\section*{Optimum aperture angle and the current--resolution exponent}

\paragraph{Problem.}
A column accelerates electrons from rest through $V=100\,\mathrm{kV}$ and delivers a current $I_1=800\,\mathrm{nA}$ to a wafer. Its last lens focuses the beam into a uniformly filled cone of half-angle $a\ll1$, which can be set independently of the current $I$. The column is a model system with three assumed parameters: a spherical aberration coefficient $C_s=50\,\mathrm{mm}$, a drift length $L=200\,\mathrm{mm}$ from lens to wafer, and a dimensionless strength $\xi_0=3$ of the random Coulomb force, defined in comment 3. All numerical results are the model's. The beam is monoenergetic, and the smooth part of the space-charge field is left out. The Coulomb blur $d_C$, the lens blur $d_L$ and the total blur $d$ have the forms
\begin{equation}\label{eq:model}
d_C=\frac{A I^m}{a^p},\qquad d_L=B a^q,\qquad d^2=d_C^2+d_L^2,
\end{equation}
where $A$, $B$, $m$, $p$ and $q$ are positive and independent of $I$ and $a$.

\begin{enumerate}
\item[(a)] Find these five constants for the column.
\item[(b)] Find the best half-angle, the least blur, and their dependence on current.
\item[(c)] Find the range of $a$ over which the blur exceeds its minimum by at most 5\,\%.
\item[(d)] Find the largest current that permits a blur $d_t=6\,\mathrm{nm}$, first with the aperture readjusted and then with it left as in (b). Find the time needed to expose an area $S=50\,\mathrm{mm^2}$ at a dose $D=1\,\mathrm{C/m^2}$.
\item[(e)] Add a diffraction blur $\kappa\lambda/a$, with $\lambda$ the electron wavelength and an assumed $\kappa=0.6$, and find the change in the current exponent.
\end{enumerate}

\subsection*{Solution, as comments on each step}

\paragraph{1. At ``add in quadrature'': which width is meant.}
Let $\vec\delta$ be the displacement, in the wafer plane, of an electron from the image point at which it is aimed. We define every blur as twice the root-mean-square displacement, $d=2\langle|\vec\delta|^2\rangle^{1/2}$, and measure angles in radians. For a sum of a Coulomb part and a lens part,
\begin{equation}\label{eq:cross}
\langle|\vec\delta_C+\vec\delta_L|^2\rangle
=\langle|\vec\delta_C|^2\rangle+\langle|\vec\delta_L|^2\rangle
+2\langle\vec\delta_C\cdot\vec\delta_L\rangle .
\end{equation}
If the two parts are independent and $\vec\delta_C$ has zero mean, the last term vanishes. The quadrature sum in \eqref{eq:model} then holds for any two distributions with finite second moments; they need not be Gaussian.

\paragraph{2. At ``$Ba^q$'': which plane is meant.}
Describe a ray by its angle $\vec\theta$ to the axis, directed towards the side of the lens from which it comes. Third-order spherical aberration makes it cross the axis a distance $C_s\theta^2$ before the paraxial image. With the wafer a distance $\Delta$ before that image, the ray lands at $\vec\delta_L=(\Delta-C_s\theta^2)\vec\theta$. Uniform filling gives the weight $2\theta\,d\theta/a^2$, so
\begin{equation}\label{eq:lens}
\langle|\vec\delta_L|^2\rangle
=\int_0^a(\Delta\theta-C_s\theta^3)^2\,\frac{2\theta\,d\theta}{a^2}
=\frac{a^2}{2}\Bigl(\Delta-\frac23C_sa^2\Bigr)^2+\frac{C_s^2a^6}{36}.
\end{equation}
The best plane lies at $\Delta=\frac23C_sa^2$, where $d_L=C_sa^3/3$. We refocus to this plane whenever $a$ changes, and therefore
\begin{equation}\label{eq:B}
q=3,\qquad B=\frac{C_s}{3}=16.67\,\mathrm{mm}.
\end{equation}
Setting $\Delta=0$ in \eqref{eq:lens} gives $d_L=C_sa^3$ instead: the paraxial plane has the same exponent and three times the coefficient.

\paragraph{3. At ``$AI^m/a^p$'': where the exponents come from.}
At a distance $z$ before the paraxial image the cone has radius $az$. With $e$ the elementary charge and $v$ the electron speed, the number density there is
\begin{equation}\label{eq:density}
n(z)=\frac{I}{\pi e v a^2z^2}.
\end{equation}
The Coulomb force between two electrons at the spacing $n^{-1/3}$ is $e^2n^{2/3}/(4\pi\varepsilon_0)$. The model takes the random transverse force $\vec F$ on an electron to be this force times a dimensionless random vector $\vec\xi$. This vector has zero mean and root-mean-square length $\xi_0$, keeps its value along one path, and is independent of $\vec\theta$, $I$ and $a$. Any further factor that depends on the voltage alone is counted in $\xi_0$. These premises meet the conditions of comment 1.

We work to first order in the force, evaluating it on the unperturbed paraxial cone and taking the displacement at its apex. Let $m_e$ be the electron mass and $\gamma$ the Lorentz factor. A slice $dz$ transfers the transverse momentum $\vec F\,dz/v$ and so deflects the ray by $\vec F\,dz/(\gamma m_ev^2)$. The deflection acts over the lever arm $z$, which gives
\begin{equation}\label{eq:kick}
\vec\delta_C=\int_0^L\frac{z\,\vec F\,dz}{\gamma m_ev^2}
=\frac{\vec\xi\,e^2}{4\pi\varepsilon_0\gamma m_ev^2}
\Bigl(\frac{I}{\pi eva^2}\Bigr)^{2/3}\int_0^Lz^{-1/3}\,dz .
\end{equation}
The last integral converges at the apex and equals $\frac32L^{2/3}$. Twice the root-mean-square value is then
\begin{equation}\label{eq:coulomb}
d_C=\ell\Bigl(\frac{I}{I_*}\Bigr)^{2/3}a^{-4/3},\qquad
\ell=\frac{3\xi_0e^2}{4\pi\varepsilon_0\gamma m_ev^2},\qquad
I_*=\frac{\pi ev}{L}.
\end{equation}
Hence $m=2/3$, $p=4/3$ and $A=\ell I_*^{-2/3}$. The relation $p=2m$ arises because current and angle enter \eqref{eq:density} in the combination $I/a^2$.

\paragraph{4. At ``$A$'': how to carry the units.}
The constant $A$ contains a fractional power of the ampere, whereas $G=AI^m=\ell(I/I_*)^{2/3}$ is a length, like $B$. Written in terms of $G/B$, the formulas below raise pure numbers to fractional powers. With $c$ the speed of light,
\begin{equation}
\gamma=1+\frac{eV}{m_ec^2}=1.196,\qquad
\frac vc=\sqrt{1-\gamma^{-2}}=0.5482,
\end{equation}
so that $\gamma m_ev^2=183.6\,\mathrm{keV}$. Equation \eqref{eq:coulomb} gives $\ell=0.07057\,\mathrm{pm}$ and $I_*=0.4136\,\mathrm{nA}$. At the current $I_1$ the Coulomb length is $G_1=10.96\,\mathrm{pm}$. This completes (a).

\paragraph{5. At ``best half-angle'': why there is one, and what balances.}
Put $u=\ln a$. Then $d^2=G^2e^{-2pu}+B^2e^{2qu}$, where $e$ in the exponentials is the base of natural logarithms, and
\begin{equation}\label{eq:derivs}
\frac{\partial d^2}{\partial u}=-2p\,d_C^2+2q\,d_L^2,\qquad
\frac{\partial^2d^2}{\partial u^2}=4p^2d_C^2+4q^2d_L^2>0 .
\end{equation}
The function is strictly convex in $u$ and grows without bound in both directions. It therefore has a single stationary point, which is its global minimum. There the first derivative vanishes:
\begin{equation}\label{eq:balance}
p\,d_C^2=q\,d_L^2,\qquad
a_{\mathrm{opt}}=\Bigl(\sqrt{\frac pq}\,\frac GB\Bigr)^{1/(p+q)} .
\end{equation}
The quantities that balance are the slopes of the two squared blurs. Combining \eqref{eq:balance} with the quadrature sum gives their shares of the minimum,
\begin{equation}\label{eq:shares}
\frac{d_C^2}{d_{\min}^2}=\frac{q}{p+q},\qquad
\frac{d_L^2}{d_{\min}^2}=\frac{p}{p+q}.
\end{equation}
The term with the steeper dependence on angle takes the smaller share. For this column the shares are $9/13$ and $4/13$, so $d_C/d_L=3/2$ at the optimum, whatever the current or $C_s$.

\paragraph{6. At ``scales with current'': eliminating the angle.}
The product $d_C^{\,q}d_L^{\,p}=G^qB^p$ does not contain $a$. Inserting the shares \eqref{eq:shares} into it and taking the root of order $p+q$ gives
\begin{equation}\label{eq:dmin}
d_{\min}=K B\Bigl(\frac GB\Bigr)^{q/(p+q)},\qquad
K=\frac{\sqrt{p+q}}{(p^pq^q)^{1/[2(p+q)]}} .
\end{equation}
Since $G\propto I^m$, equations \eqref{eq:balance} and \eqref{eq:dmin} yield
\begin{equation}\label{eq:exponent}
a_{\mathrm{opt}}\propto I^{m/(p+q)},\qquad
d_{\min}\propto I^{s},\qquad s=\frac{mq}{p+q}.
\end{equation}
The exponent $s$ is smaller than $m$ because the aperture opens as the current rises. The factor $a^{-p}$ in $d_C$ takes back $mp/(p+q)$ from the exponent $m$, and $s$ remains. Equations \eqref{eq:balance} to \eqref{eq:exponent} rest on \eqref{eq:model} with constant coefficients and on a freely adjustable angle.

For this column $a_{\mathrm{opt}}\propto I^{2/13}$, $s=6/13$ and $K=1.362$. At $I_1$ the best angle and least blur are
\begin{equation}
a_1=\Bigl(\frac23\cdot\frac{10.96\,\mathrm{pm}}{16.67\,\mathrm{mm}}\Bigr)^{3/13}
=6.92\,\mathrm{mrad},
\end{equation}
\begin{equation}
d_1=K B\Bigl(\frac{G_1}{B}\Bigr)^{9/13}=9.98\,\mathrm{nm}.
\end{equation}
Substitution of $a_1$ in \eqref{eq:model} gives $d_C=8.30\,\mathrm{nm}$ and $d_L=5.53\,\mathrm{nm}$, in the required ratio $3/2$. The wafer lies $\Delta=1.60\,\mu\mathrm{m}$ before the paraxial image. Doubling the current multiplies the best angle by 1.11 and the least blur by 1.38. This answers (b).

\paragraph{7. At ``$p\,d_C^2=q\,d_L^2$'': what equal blurs would give.}
Suppose the aperture is set to keep $d_C/d_L$ at some fixed value $\rho$. Then $a^{p+q}=G/(\rho B)$, and
\begin{equation}\label{eq:rho}
d=\sqrt{1+\rho^2}\;\rho^{-q/(p+q)}\,B\Bigl(\frac GB\Bigr)^{q/(p+q)} .
\end{equation}
Every fixed ratio thus produces the same current exponent $s$; the balance condition determines the prefactor. Finding the exponent $s$ in a column is consequently no proof that its aperture is optimal. Equal blurs, $\rho=1$, replace $K$ by $\sqrt2$. Here that means an angle of 7.60\,mrad and a blur of 10.4\,nm, which is 3.9\,\% above the minimum.

\paragraph{8. At ``minimum'': how closely the angle must be set.}
Write $a=x\,a_{\mathrm{opt}}$. The Coulomb blur changes by the factor $x^{-p}$ and the lens blur by $x^q$, so \eqref{eq:shares} gives
\begin{equation}\label{eq:detune}
\frac{d^2}{d_{\min}^2}=\frac{q\,x^{-2p}+p\,x^{2q}}{p+q}
=\frac{9x^{-8/3}+4x^6}{13}.
\end{equation}
This curve contains neither $A$, $B$ nor $I$, so the relative tolerance on the angle is the same at every current. By convexity it takes each value above unity twice. Setting $d/d_{\min}=1.05$ and solving numerically gives $x=0.887$ and $x=1.11$. The answer to (c) is the range from 6.14 to 7.70\,mrad.

\paragraph{9. At ``current'': reading the law backwards.}
Because $d_{\min}$ increases with $I$, the largest current that permits a blur $d_t$ is the one for which $d_{\min}=d_t$. Inverting \eqref{eq:exponent},
\begin{equation}\label{eq:It}
I_t=I_1\Bigl(\frac{d_t}{d_1}\Bigr)^{13/6}=266\,\mathrm{nA}.
\end{equation}
The matching angle follows from the lens share in \eqref{eq:shares}:
\begin{equation}\label{eq:at}
a_t=\Bigl(\sqrt{\frac{p}{p+q}}\,\frac{d_t}{B}\Bigr)^{1/q}=5.85\,\mathrm{mrad}.
\end{equation}
The best angle for a prescribed blur therefore needs no knowledge of $A$ or $m$. Halving the permitted blur divides the current by $2^{13/6}=4.49$. At fixed blur, \eqref{eq:dmin} keeps $I^{mq}B^p$ constant, so $I_t\propto C_s^{-2/3}$, and halving $C_s$ multiplies the permitted current by 1.59.

\paragraph{10. At ``scales'': what is held fixed.}
Leave the angle at $a_1$ and change the current to $I=yI_1$. The lens blur stays constant while $d_C$ changes by $y^m$, so
\begin{equation}\label{eq:fixed}
\frac{d^2}{d_1^2}=\frac{q\,y^{2m}+p}{p+q},\qquad
\frac{\partial\ln d}{\partial\ln I}=m\,\frac{d_C^2}{d^2}
=\frac{mq\,y^{2m}}{q\,y^{2m}+p}.
\end{equation}
At $y=1$ this slope equals $s$: the fixed-aperture curve touches the optimized power law there and lies above it at every other current. The slope tends to $m$ for large $y$. It tends to zero for small $y$, where the blur approaches $d_L=5.53\,\mathrm{nm}$. The target $d_t$ exceeds this floor and can be met, at the current
\begin{equation}\label{eq:Ifix}
I_f=I_1\Bigl[\frac{13\,(d_t/d_1)^2-4}{9}\Bigr]^{3/4}=118\,\mathrm{nA}.
\end{equation}
Readjusting the aperture thus raises the permitted current by the factor 2.25.

The blur with the aperture fixed at $a_1=6.92\,\mathrm{mrad}$ is compared in the figure with the least blur $d_{\min}\propto I^{6/13}$, for the same column at $V=100\,\mathrm{kV}$ and on a logarithmic current axis. The curves touch at $I_1$; towards lower currents the fixed-aperture blur levels off at $d_L=5.53\,\mathrm{nm}$, while the readjusted blur keeps falling. They cross the target $d_t=6\,\mathrm{nm}$ at $I_f=118\,\mathrm{nA}$ and $I_t=266\,\mathrm{nA}$, respectively.

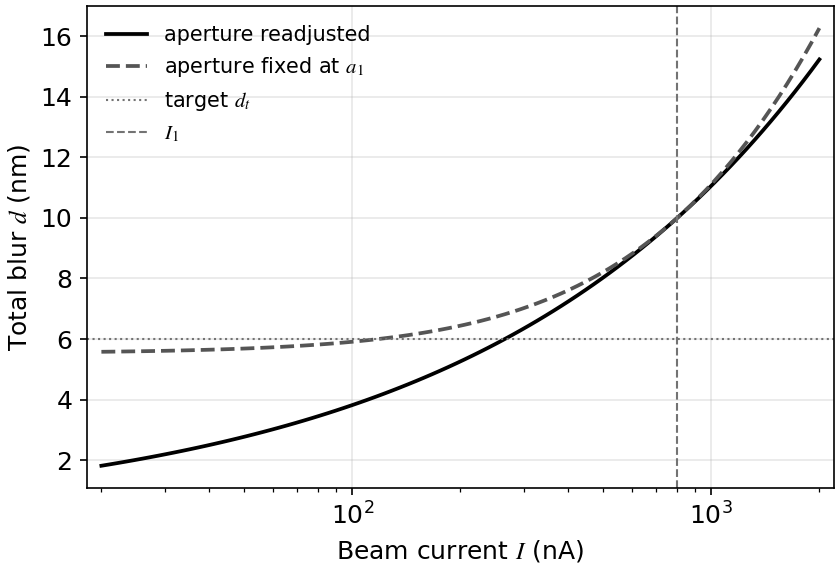

\paragraph{11. At ``resolution'': the cost in exposure time.}
With the beam on throughout, the exposure takes $t=DS/I$. This is 62.5\,s at $I_1$, 188\,s at $I_t$ and 423\,s at $I_f$, which completes (d). At constant dose and optimum aperture, $t\propto d_{\min}^{-13/6}$.

A second exponent follows if the electron count per resolution element is held constant. A square of side $d_1$ receives $N=Dd_1^2/e=621$ electrons at the given dose. Keeping $N$ fixed as the blur shrinks requires $D\propto d_{\min}^{-2}$, and then
\begin{equation}\label{eq:time}
t=\frac{NeS}{I\,d_{\min}^2}\propto d_{\min}^{-(2+1/s)}=d_{\min}^{-25/6}.
\end{equation}
Under this condition the exposure at the blur $d_t$ takes 520\,s.

\paragraph{12. At ``two terms'': what a third does to the exponent.}
Add in quadrature a blur $d_X=Xa^k$, with $X$ and $k$ independent of current and angle. The sum $d^2$ remains strictly convex in $\ln a$, and its minimum satisfies
\begin{equation}\label{eq:three}
p\,d_C^2=q\,d_L^2+k\,d_X^2 .
\end{equation}
At that minimum $\partial d/\partial a=0$, so the shift of the best angle with current contributes nothing to the first derivative of $d_{\min}$. The local exponent is therefore still $m\,d_C^2/d^2$, as in \eqref{eq:fixed}. Eliminating $d_L$ with \eqref{eq:three} gives $q\,d^2=(p+q)d_C^2+(q-k)d_X^2$, and hence
\begin{equation}\label{eq:sloc}
s_{\mathrm{loc}}=\frac{d\ln d_{\min}}{d\ln I}
=\frac{mq}{p+q+(q-k)\,d_X^2/d_C^2}.
\end{equation}
Any such term with $k<q$ lowers the exponent below $s$.

For the diffraction blur of (e), $k=-1$ and $X=\kappa\lambda$, with the de Broglie wavelength $\lambda=h/(\gamma m_ev)=3.70\,\mathrm{pm}$, where $h$ is Planck's constant. Solving \eqref{eq:three} numerically at $I_1$ gives $a=6.925\,\mathrm{mrad}$, against 6.925\,mrad with two terms. There $d_X=0.321\,\mathrm{nm}$, and the least blur rises from 9.976 to 9.981\,nm. Equation \eqref{eq:sloc} gives $s_{\mathrm{loc}}=0.4609$, which is 0.14\,\% below the two-term exponent $s=6/13=0.4615$.